## Hydrogenating a polysilicon channel from its two ends

**Lecturer:** Here is the problem. A polycrystalline silicon channel of length $L$ = 20 µm sits in a hydrogen plasma at 350 °C. Hydrogen enters through the two ends alone, and the film starts free of it. At each end the plasma holds the mobile hydrogen concentration at $C_s$. For this model film, assume the following values at the plasma temperature:

- diffusivity of mobile hydrogen, $D$ = 2 × 10⁻⁹ cm$^2$/s
- mobile concentration at the ends, $C_s$ = 10¹⁷ cm$^{-3}$
- density of empty traps, $N_T$ = 5 × 10¹⁸ cm$^{-3}$

Each trap binds one hydrogen atom, at once and irreversibly, and is then passivated. Find:

1. the time $t_m$ at which the whole channel is passivated;
2. the length still unpassivated after 3600 s;
3. the time $t_m$ for a channel of 10 µm.

**Student:** Isn't the first part just diffusion over half the length, so roughly $(L/2)^2/D$? That gives 500 s.

**Lecturer:** That estimate contains neither $N_T$ nor $C_s$, yet every trap must receive an atom. Follow one end, with $x$ measured inward from it. Capture is immediate, so mobile hydrogen cannot pass an empty trap. There is a sharp front at $x_f(t)$: all traps are filled behind it and empty ahead of it, and the mobile concentration $C$ is zero at the front.

**Student:** And behind the front?

**Lecturer:** No capture happens there, so hydrogen simply diffuses. Since $N_T \gg C_s$, treat the profile as steady while the front creeps forward. Steady diffusion in one dimension gives a straight line:

$$C(x)=C_s\left(1-\frac{x}{x_f}\right),\qquad J=-D\frac{dC}{dx}=\frac{D C_s}{x_f}.$$

In a time $dt$ the flux $J$ delivers $J\,dt$ atoms per unit area, which fill the traps in a slice $dx_f$:

$$\frac{D C_s}{x_f}\,dt=N_T\,dx_f .$$

Integrating from $x_f=0$ at $t=0$ gives

$$x_f^2=\frac{2DC_s t}{N_T}.$$

**Student:** But there are two fronts. Don't they disturb each other before they meet?

**Lecturer:** Ahead of each front there is no mobile hydrogen, so neither front affects the other until they touch. By symmetry that happens at $x_f=L/2$:

$$t_m=\frac{N_T L^2}{8DC_s}.$$

Now insert the data in two factors. The ratio $N_T/C_s$ is 50, a pure number. The factor $L^2/(8D)$ has units cm$^2$/(cm$^2$/s) = s and equals 250 s. Their product is **$t_m$ = 12500 s, or 3.47 h**.

**Student:** I object to the steady profile. The mobile hydrogen behind the front has to be supplied too, and you left it out.

**Lecturer:** Count it. Per unit area, the straight line holds $C_s x_f/2$ mobile atoms, while the traps hold $N_T x_f$. The ratio is $C_s/(2N_T)$, here 1 %.

**Student:** That is an atom count. What does it do to the time?

**Lecturer:** Solve the sharp-front model without the steady-profile step. Try $x_f=2\lambda\sqrt{Dt}$ with constant $\lambda$, and

$$C=C_s\left[1-\frac{\operatorname{erf}\!\left(x/2\sqrt{Dt}\right)}{\operatorname{erf}\lambda}\right].$$

This satisfies $\partial C/\partial t=D\,\partial^2C/\partial x^2$, equals $C_s$ at the end and vanishes at the front. The flux arriving at the front must equal $N_T\,dx_f/dt$:

$$\frac{C_s e^{-\lambda^2}}{\sqrt{\pi}\,\operatorname{erf}\lambda}\sqrt{\frac{D}{t}}=N_T\lambda\sqrt{\frac{D}{t}}
\quad\Rightarrow\quad
\sqrt{\pi}\,\lambda e^{\lambda^2}\operatorname{erf}\lambda=\frac{C_s}{N_T}.$$

For small $\lambda$ the left side tends to $2\lambda^2$, so $\lambda^2\to C_s/(2N_T)$. Setting $x_f=L/2$ gives $t=L^2/(16\lambda^2D)$, which then reduces to our formula. With the present data, the numerical root is $\lambda$ = 0.0997, and the time is 1.258 × 10⁴ s. That is longer than $t_m$ by 0.66 %.

**Student:** Fine. For the second part, each front has travelled $x_f=\sqrt{2DC_st/N_T}$. The quantity under the root has units (cm$^2$/s)(s) = cm$^2$, so I get $x_f$ = 5.37 × 10⁻⁴ cm = 5.37 µm.

**Lecturer:** And the unpassivated middle?

**Student:** $L-2x_f$ = **9.27 µm**. For the third part, half the length should need half the time.

**Lecturer:** Check that against the formula. Half the length means half as many traps to fill, but also a diffusion path half as long at the meeting point, hence twice the flux there. The two factors multiply, so $t_m\propto L^2$ at fixed $D$, $C_s$ and $N_T$.

**Student:** So a quarter of the time: **3125 s, or 52.1 min**. The 3600 s that left the longer channel unfinished is enough for the shorter one.

The plot below shows $t_m$ against $L$, with $D$, $C_s$ and $N_T$ held at their assumed values, beside the straight line of my first guess, drawn to agree at $L$ = 20 µm. At 10 µm the parabola lies below the 3600 s mark, while my guess lies well above it.

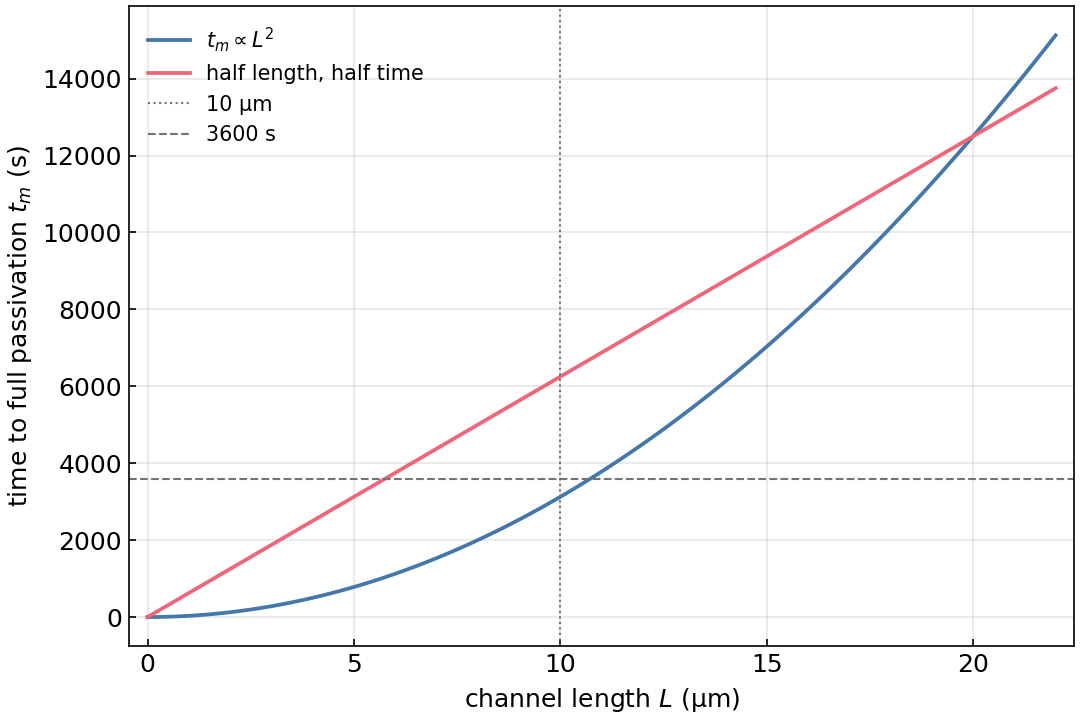

